# Finding an electron level by shooting at the wall

An electron in a spherical core–shell quantum dot is treated with an s-type envelope function $\psi$ and parabolic bands, which overstate levels this high. The core has radius $R$, the shell has thickness $H$, and a hard wall closes the dot. At a trial energy $E$, measured from the core's conduction edge, $u=r\psi$ is carried outwards from the centre. A level is an energy at which $u(R+H)=0$.

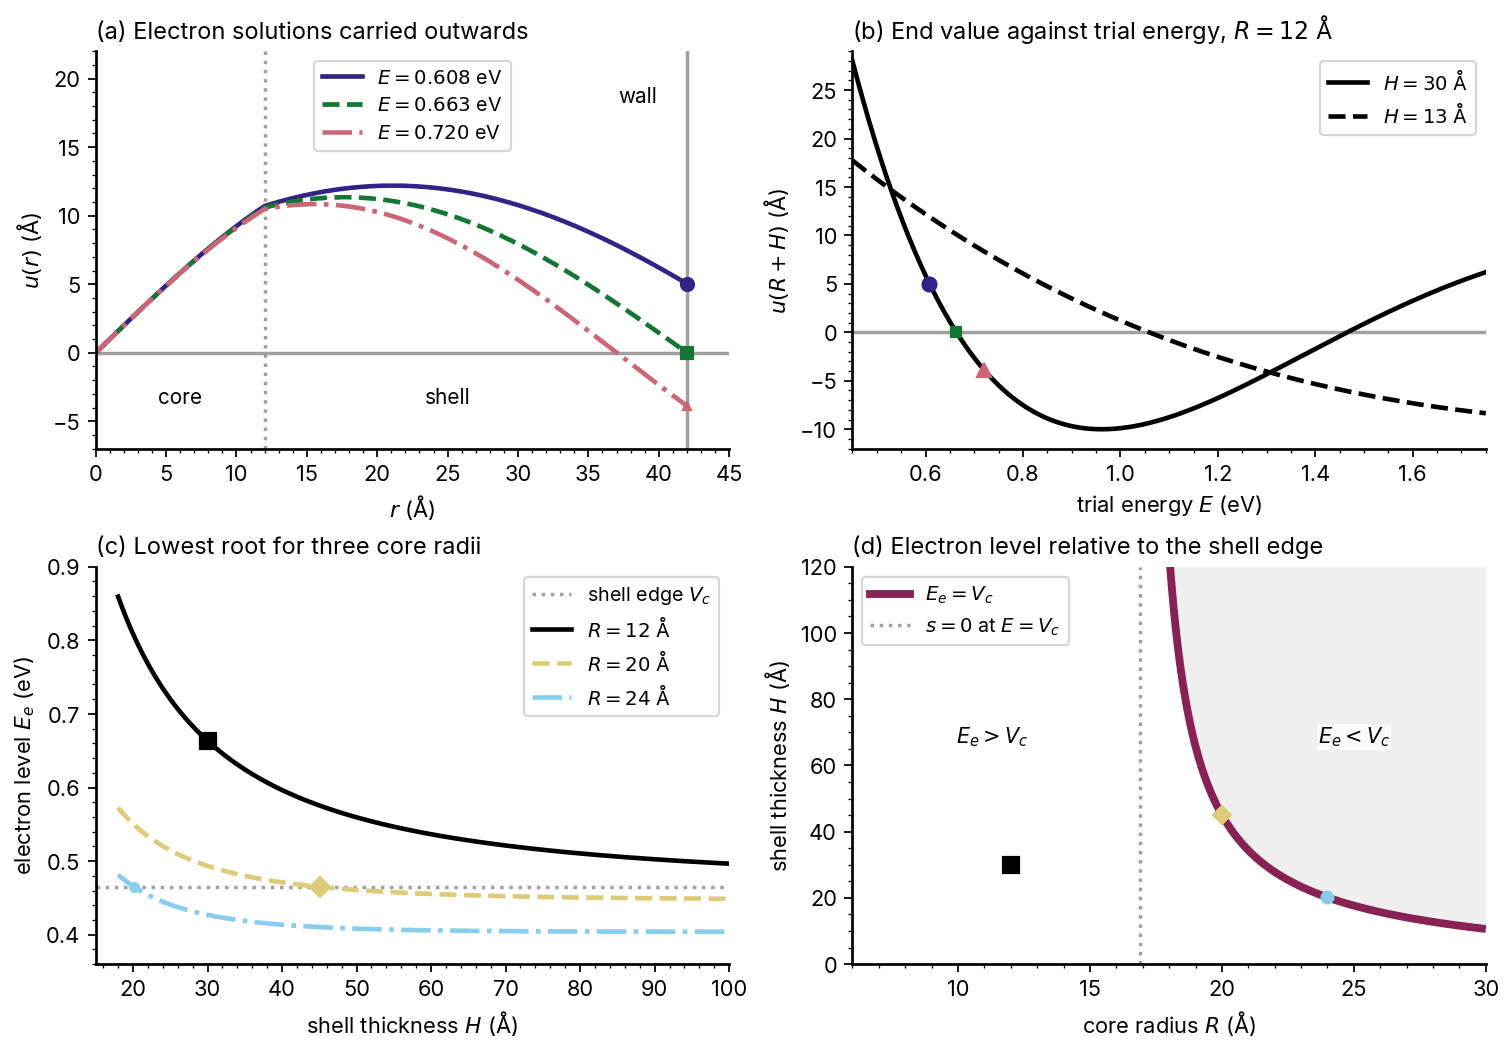

1. **In (a), the three solutions separate mainly in the shell.** They start with the same value and slope, and the core is too short for their different curvatures to matter much. The shell gives the differences room to grow.

2. **The blue and salmon curves end on opposite sides of zero.** The end value varies continuously with $E$, so a root lies between their energies. A straight line through the end values, 5.0 and −3.9 Å, puts it at $0.608+0.112\times5.0/8.9\approx0.671$ eV. Compare the green curve's energy: the estimate is high because the solid curve in (b) sags below its chord.

3. **That solid curve crosses zero again.** The second crossing is the next s level. A bracket from 0.5 to 1.6 eV has positive values at both ends, so a sign test misses both roots. The scan step must be finer than the level spacing.

4. **In (c), two of the curves pass below the shell edge $V_c$.** There the shell solution changes from sine to hyperbolic sine, and a search must be allowed to follow it.

5. **Panel (d) shows when $V_c$ is a safe floor for the search.** At $E=V_c$ the shell solution is a straight line of slope $s$, which can come down to zero only if $s<0$. Left of the dotted line, no shell thickness achieves this, so the floor is safe. Now locate $R=20$ Å, $H=60$ Å. At this point $u$ has already crossed zero before the wall when $E=V_c$, and an upward search from there would report the second level as the ground state.

Time and hardware: a run of the calculation behind this needed 0.16 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
